# Magnetoelastic coupling constants of iron from a strain-gauge rosette

## 1. Readings and task

A free, single-crystal (001) disc of body-centred cubic iron at 300 K carries two strain gauges on one foil. Gauge A is meant to lie along [100] and gauge B along [110]. The foil fixes the angle between them at $\pi/4$, but the foil as a whole may be turned by an unknown small angle $\delta$, counted from [100] towards [010].

A field rotates in the disc plane. The crystal is saturated, and its magnetisation makes the angle $\varphi$ with [100], counted in the same sense as $\delta$. Each gauge reports the strain along its own axis plus a constant zero offset. The readings below were made up for this exercise and rounded as data are. They are in microstrain (1 microstrain = 1 µm/m) and were taken in the order of the columns, at equal time steps.

| Gauge | $\varphi=0$ | $\varphi=\pi/4$ | $\varphi=\pi/2$ | $\varphi=3\pi/4$ |
|---|---|---|---|---|
| A | 27.6 | 10.2 | −3.3 | 13.8 |
| B | −5.7 | −20.0 | −2.6 | 11.9 |

The errors of the eight readings are independent and normal, with standard deviation $\sigma$ = 0.2 microstrain. The gauge factor, common to both gauges, has a relative standard uncertainty $u_g$ = 1 %.

The elastic constants are compiled values at 300 K, listed by Sha 2006: $c_{11}$ = 232.2 GPa, $c_{12}$ = 135.6 GPa and $c_{44}$ = 117 GPa. Each is given an assumed, independent relative standard uncertainty $u_c$ = 1 %.

The task is to infer the magnetoelastic coupling constants $B_1$ and $B_2$, the magnetostriction constants $\lambda_{100}$ and $\lambda_{111}$, and the tilt $\delta$, each with its uncertainty.

## 2. From coupling to strain

Let $\alpha_i$ be the direction cosines of the magnetisation with respect to the cube axes. The shear strains are engineering strains, $\gamma_{ij}=2\varepsilon_{ij}$ for $i\neq j$. The model energy density has an elastic part and a part linear in strain:

$$
\begin{aligned}
f={}&\tfrac12c_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)
+c_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})\\
&+\tfrac12c_{44}(\gamma_{xy}^2+\gamma_{yz}^2+\gamma_{zx}^2)
+B_1(\alpha_1^2\varepsilon_{xx}+\alpha_2^2\varepsilon_{yy}+\alpha_3^2\varepsilon_{zz})\\
&+B_2(\alpha_1\alpha_2\gamma_{xy}+\alpha_2\alpha_3\gamma_{yz}+\alpha_3\alpha_1\gamma_{zx}).
\end{aligned}
$$

No other strain-dependent energy enters the model. The crystal is free of external stress, so the strains minimise $f$ at fixed magnetisation. Setting the derivative with respect to $\varepsilon_{xx}$ to zero gives

$$
c_{11}\varepsilon_{xx}+c_{12}(\varepsilon_{yy}+\varepsilon_{zz})=-B_1\alpha_1^2,
$$

and the other two axes follow by permutation. Because $\sum_i\alpha_i^2=1$, the sum of the three equations is

$$
(c_{11}+2c_{12})(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})=-B_1 .
$$

Inserting this trace into the first equation yields

$$
\varepsilon_{xx}=-\frac{B_1}{c_{11}-c_{12}}\left(\alpha_1^2-\frac{c_{12}}{c_{11}+2c_{12}}\right).
$$

The shear equations are decoupled:

$$
\gamma_{xy}=-\frac{B_2}{c_{44}}\,\alpha_1\alpha_2 .
$$

The stationary point is a minimum if $c_{11}-c_{12}$, $c_{11}+2c_{12}$ and $c_{44}$ are positive, which the listed values satisfy.

Along a unit vector with direction cosines $\beta_i$, the elongation is $\sum_i\varepsilon_{ii}\beta_i^2+\sum_{i<j}\gamma_{ij}\beta_i\beta_j$. As reference, take the mean strain of three states magnetised along the three cube axes. In this mean $\alpha_i^2$ becomes $\frac13$ and $\alpha_i\alpha_j$ becomes 0 for $i\neq j$. The elongation relative to the reference is therefore

$$
\lambda=-\frac{B_1}{c_{11}-c_{12}}\left(\sum_i\alpha_i^2\beta_i^2-\frac13\right)
-\frac{B_2}{c_{44}}\sum_{i<j}\alpha_i\alpha_j\beta_i\beta_j .
$$

The constants $\lambda_{100}$ and $\lambda_{111}$ are the values of $\lambda$ when magnetisation and measuring direction both lie along [100] or both along [111]. For [100] the bracket is $\frac23$ and the second sum vanishes. For [111] the bracket vanishes and the second sum is $3\cdot\frac19=\frac13$. Hence

$$
\boxed{\lambda_{100}=-\frac23\,\frac{B_1}{c_{11}-c_{12}},\qquad
\lambda_{111}=-\frac{B_2}{3c_{44}}}
$$

The factor in $\lambda_{111}$ belongs to the convention that $B_2$ multiplies the engineering shear strain.

## 3. What a gauge reads

Let a gauge lie in the disc plane at angle $\psi$ from [100]. Then $\alpha=(\cos\varphi,\sin\varphi,0)$ and $\beta=(\cos\psi,\sin\psi,0)$, so that

$$
\sum_i\alpha_i^2\beta_i^2=\tfrac12(1+\cos2\varphi\cos2\psi),\qquad
\sum_{i<j}\alpha_i\alpha_j\beta_i\beta_j=\tfrac14\sin2\varphi\sin2\psi .
$$

Define the two amplitudes

$$
\Lambda_1=\tfrac32\lambda_{100}=-\frac{B_1}{c_{11}-c_{12}},\qquad
\Lambda_2=\tfrac32\lambda_{111}=-\frac{B_2}{2c_{44}} .
$$

The reading is then

$$
r(\varphi)=\text{constant}+\tfrac12\Lambda_1\cos2\varphi\cos2\psi+\tfrac12\Lambda_2\sin2\varphi\sin2\psi .
$$

Two differences remove the constant, and with it the zero offset:

$$
r(0)-r(\tfrac{\pi}{2})=\Lambda_1\cos2\psi,\qquad
r(\tfrac{\pi}{4})-r(\tfrac{3\pi}{4})=\Lambda_2\sin2\psi .
$$

Gauge A has $\psi=\delta$ and gauge B has $\psi=\delta+\pi/4$. Call their differences $a_c,a_s$ and $b_c,b_s$, in the order of the two formulas above. The model predicts

$$
a_c=\Lambda_1\cos2\delta,\quad a_s=\Lambda_2\sin2\delta,\quad
b_c=-\Lambda_1\sin2\delta,\quad b_s=\Lambda_2\cos2\delta .
$$

Four data thus determine three unknowns, and one combination is left over as a test of the model.

### A drift test before fitting

The combination $K=r(0)+r(\frac{\pi}{2})-r(\frac{\pi}{4})-r(\frac{3\pi}{4})$ vanishes in the model. Its standard deviation is $2\sigma$, since it contains four independent readings. A drift that adds $d$ per time step gives $K=2d-4d=-2d$, and it shifts each of the two differences of that gauge by the same $-2d$.

The readings give $K_A$ = 0.300 and $K_B$ = −0.200 microstrain. Both are smaller in magnitude than $2\sigma$ = 0.400 microstrain, so no drift correction is applied.

The test can be translated into temperature. Iron has a linear expansion of 11.8 ppm/K at 293 K (compiled value, Kaye and Laby Online). For a gauge without a temperature response of its own, a temperature step $\Delta T$ between successive readings gives $d=\alpha_T\Delta T$, where $\alpha_T$ is the linear expansion. The magnitude of $K$ reaches $2\sigma$ when $\Delta T=\sigma/\alpha_T$ = 0.0169 K.

## 4. Inverting the readings

The four differences use separate pairs of readings. Their errors are therefore independent, each with variance $2\sigma^2$, and unweighted least squares applies. The sum to minimise is

$$
\begin{aligned}
S={}&(a_c-\Lambda_1\cos2\delta)^2+(b_c+\Lambda_1\sin2\delta)^2\\
&+(a_s-\Lambda_2\sin2\delta)^2+(b_s-\Lambda_2\cos2\delta)^2 .
\end{aligned}
$$

**Amplitudes at fixed tilt.** $S$ is quadratic in $\Lambda_1$ and $\Lambda_2$, and $\cos^22\delta+\sin^22\delta=1$. The minimum over the amplitudes is at

$$
\Lambda_1=a_c\cos2\delta-b_c\sin2\delta,\qquad
\Lambda_2=a_s\sin2\delta+b_s\cos2\delta .
$$

There $S=N-\Lambda_1^2-\Lambda_2^2$, with $N=a_c^2+a_s^2+b_c^2+b_s^2$.

**Tilt.** It remains to maximise $\Lambda_1^2+\Lambda_2^2$. Squaring the two expressions and using double angles gives

$$
\Lambda_1^2+\Lambda_2^2=\tfrac12N+P\cos4\delta+Q\sin4\delta,
$$

$$
P=\tfrac12(a_c^2-b_c^2+b_s^2-a_s^2),\qquad Q=a_sb_s-a_cb_c .
$$

The maximum lies where the vector $(\cos4\delta,\sin4\delta)$ is parallel to $(P,Q)$. For $P>0$ and a foil mounted within $\pi/8$ of its nominal direction,

$$
\delta=\tfrac14\arctan\frac{Q}{P},\qquad
S_{\min}=\tfrac12N-\sqrt{P^2+Q^2}.
$$

The mounting condition is needed for the signs: turning the foil by $\pi/2$ and reversing both amplitudes leaves all four predicted differences unchanged.

**Numbers.** The data give $P$ = 975 and $Q$ = 211 in squared microstrain, and so

- tilt $\delta$ = 3.05 degrees,
- $\Lambda_1$ = 31.1 microstrain,
- $\Lambda_2$ = −32.1 microstrain.

| Difference | From readings (microstrain) | From fit (microstrain) |
|---|---|---|
| $a_c$ | 30.9 | 30.9 |
| $a_s$ | −3.60 | −3.41 |
| $b_c$ | −3.10 | −3.30 |
| $b_s$ | −31.9 | −31.9 |

For a model linearised about the fit, the expected value of $S_{\min}/(2\sigma^2)$ is the number of data minus the number of fitted parameters, here $4-3=1$. The result is 0.956, below this expectation. The leftover combination gives no reason to reject the model.

The gauge reading $r$ is plotted against the magnetisation angle $\varphi$, with the amplitudes held at their fitted values and the tilt at $\delta$ = 3.05 degrees. The constant of each curve is the mean of that gauge's four readings. All eight readings lie close to the two curves; gauge A reads highest near $\varphi=0$ and $\varphi=\pi$, gauge B lowest near $\varphi=\pi/4$.

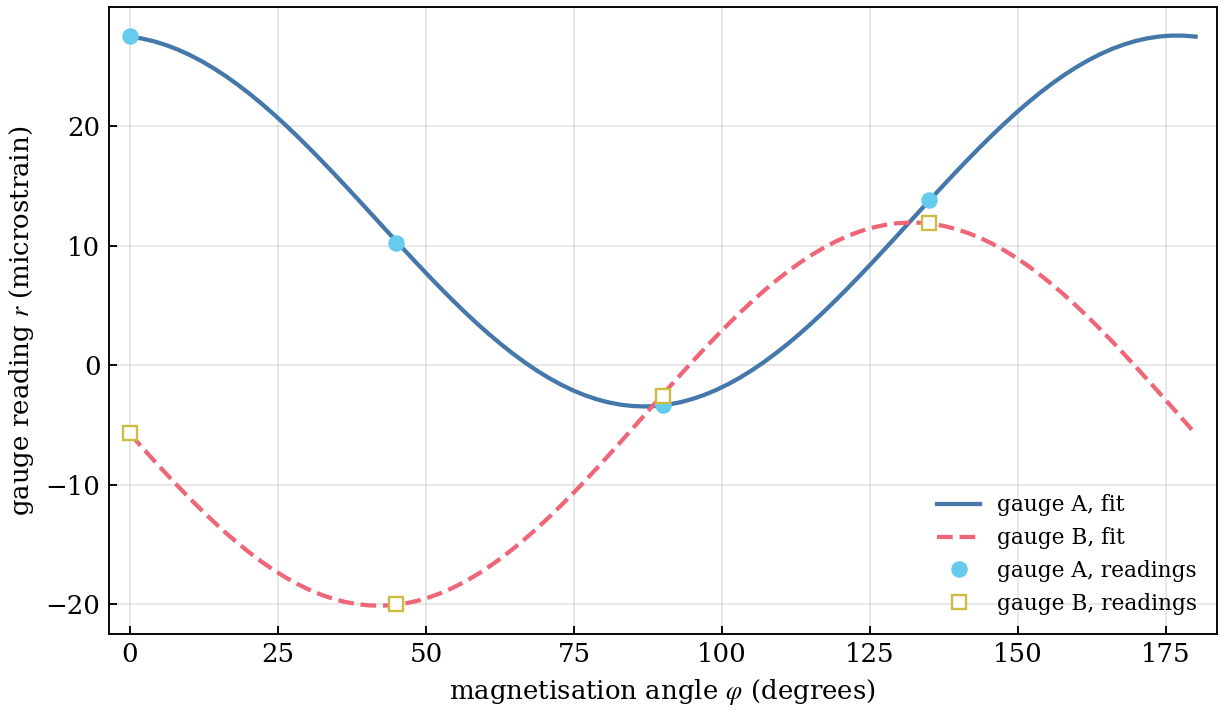

**Coupling constants.** Solving the definitions of the amplitudes for the couplings gives

$$
B_1=-\Lambda_1(c_{11}-c_{12}),\qquad B_2=-2\Lambda_2c_{44}.
$$

Hence $B_1$ = −3.00 MPa and $B_2$ = 7.51 MPa, where 1 MPa equals 1 MJ/m³. The magnetostriction constants are $\lambda_{100}=\frac23\Lambda_1$ = 20.7 microstrain and $\lambda_{111}=\frac23\Lambda_2$ = −21.4 microstrain. With these signs the crystal lengthens along [100] when magnetised along [100], and shortens along [111] when magnetised along [111], relative to the reference state.

## 5. How errors carry through

### Reading noise

Order the data as $(a_c,a_s,b_c,b_s)$ and the parameters as $(\Lambda_1,\Lambda_2,\delta)$. The derivatives of the predictions form the matrix

$$
J=\begin{pmatrix}
\cos2\delta&0&-2\Lambda_1\sin2\delta\\
0&\sin2\delta&2\Lambda_2\cos2\delta\\
-\sin2\delta&0&-2\Lambda_1\cos2\delta\\
0&\cos2\delta&-2\Lambda_2\sin2\delta
\end{pmatrix}.
$$

Its columns are mutually orthogonal:

$$
J^{\mathsf T}J=\operatorname{diag}\left(1,\;1,\;4(\Lambda_1^2+\Lambda_2^2)\right).
$$

The covariance matrix of a linearised least-squares fit is $2\sigma^2(J^{\mathsf T}J)^{-1}$. To first order in the errors,

$$
u(\Lambda_1)=u(\Lambda_2)=\sqrt2\,\sigma,\qquad
u(\delta)=\frac{\sigma}{\sqrt{2(\Lambda_1^2+\Lambda_2^2)}} .
$$

The numbers are 0.283 microstrain for each amplitude and 0.181 degrees for the tilt. Because the matrix is diagonal, fitting the unknown tilt adds no first-order variance to the amplitudes.

Leaving the tilt out would instead introduce a bias. Taking $a_c$ for $\Lambda_1$ and $b_s$ for $\Lambda_2$ multiplies both amplitudes by $\cos2\delta$. At the fitted tilt this lowers their magnitudes by 0.57 %.

### Gauge factor and elastic constants

A relative gauge-factor error $g$ multiplies both amplitudes by $1+g$. The first coupling constant becomes $B_1=-(1+g)\Lambda_1(c_{11}-c_{12})$. Differentiating with respect to each independent quantity, and adding the variances, gives

$$
\left(\frac{u(B_1)}{B_1}\right)^2=\frac{2\sigma^2}{\Lambda_1^2}+u_g^2+
u_c^2\,\frac{c_{11}^2+c_{12}^2}{(c_{11}-c_{12})^2}.
$$

For the second constant no difference of stiffnesses appears:

$$
\left(\frac{u(B_2)}{B_2}\right)^2=\frac{2\sigma^2}{\Lambda_2^2}+u_g^2+u_c^2 .
$$

| Relative contribution | $B_1$ (%) | $B_2$ (%) |
|---|---|---|
| reading noise | 0.911 | 0.881 |
| gauge factor | 1 | 1 |
| elastic constants | 2.78 | 1 |
| combined | 3.09 | 1.67 |

The subtraction $c_{11}-c_{12}$ magnifies the relative elastic uncertainty by a factor of 2.78. This makes the elastic term the largest contribution to $u(B_1)$. The inferred constants are

- $B_1$ = −3.00 MPa with standard uncertainty 0.093 MPa,
- $B_2$ = 7.51 MPa with standard uncertainty 0.13 MPa.

The magnetostriction constants follow from strain alone, so the elastic term is absent from their errors. Their standard uncertainties are 0.28 microstrain for $\lambda_{100}$ and 0.29 microstrain for $\lambda_{111}$.

### Shared error

The gauge factor moves $B_1$ and $B_2$ by the same relative amount. Their covariance is therefore $B_1B_2u_g^2$, and their correlation coefficient is −0.19. In the ratio $B_2/B_1$ the factor $1+g$ cancels, so

$$
\left(\frac{u(B_2/B_1)}{B_2/B_1}\right)^2=
\left(\frac{u(B_1)}{B_1}\right)^2+\left(\frac{u(B_2)}{B_2}\right)^2-2u_g^2 .
$$

The ratio is −2.50, with a relative standard uncertainty of 3.22 %.

## 6. Problems with solutions

**Problem 1: a better elastic input.** Suppose the shear modulus $C'=\frac12(c_{11}-c_{12})$ is measured directly, with the same value and an assumed relative uncertainty $u_c$. What is the relative uncertainty of $B_1$?

*Solution.* Now $B_1=-2\Lambda_1C'$, a product without a subtraction. The elastic term reduces to $u_c^2$, and

$$
\frac{u(B_1)}{|B_1|}=\sqrt{\frac{2\sigma^2}{\Lambda_1^2}+u_g^2+u_c^2},
$$

which is 1.68 % in place of 3.09 %.

**Problem 2: a wrong field angle.** Let the foil be aligned, $\delta=0$, but let the magnetisation angle be $\varphi+\eta$ where $\varphi$ is recorded. What does the fit return for noise-free data?

*Solution.* Inserting $\varphi+\eta$ into the reading formula gives

$$
a_c=\Lambda_1\cos2\eta,\quad a_s=-\Lambda_1\sin2\eta,\quad
b_c=\Lambda_2\sin2\eta,\quad b_s=\Lambda_2\cos2\eta .
$$

Then $Q=-\Lambda_1\Lambda_2\sin4\eta$ and $P=\frac12(\Lambda_1^2+\Lambda_2^2)\cos4\eta$. For $|\eta|<\pi/8$ the fitted tilt obeys

$$
\tan4\delta_{\text{fit}}=\kappa\tan4\eta,\qquad
\kappa=-\frac{2\Lambda_1\Lambda_2}{\Lambda_1^2+\Lambda_2^2}.
$$

The fitted $\Lambda_1$ is $a_c\cos2\delta_{\text{fit}}-b_c\sin2\delta_{\text{fit}}$. Both $b_c$ and $\delta_{\text{fit}}$ are of first order in $\eta$, so the change of $\Lambda_1$ begins at second order. The same argument holds for $\Lambda_2$. With the fitted amplitudes $\kappa$ = 0.9995: a small field-angle error appears as a foil tilt of nearly equal size, while the coupling constants are unchanged to first order.

**Problem 3: strain-induced anisotropy.** An imposed strain $\varepsilon_{xx}=-\varepsilon_{yy}=e$, with the other components zero and an assumed $e$ = 0.1 %, is held fixed while the magnetisation turns. Which of [100] and [010] does the magnetoelastic energy favour, and by how much?

*Solution.* The elastic energy is the same for both directions. The coupling term gives $B_1e$ for [100] and $-B_1e$ for [010], hence

$$
f_{[100]}-f_{[010]}=2B_1e,
$$

which is −6000 J/m³. The negative sign favours [100], the stretched axis. Since $e$ is fixed, the relative uncertainty of this energy difference equals that of $B_1$, 3.09 %.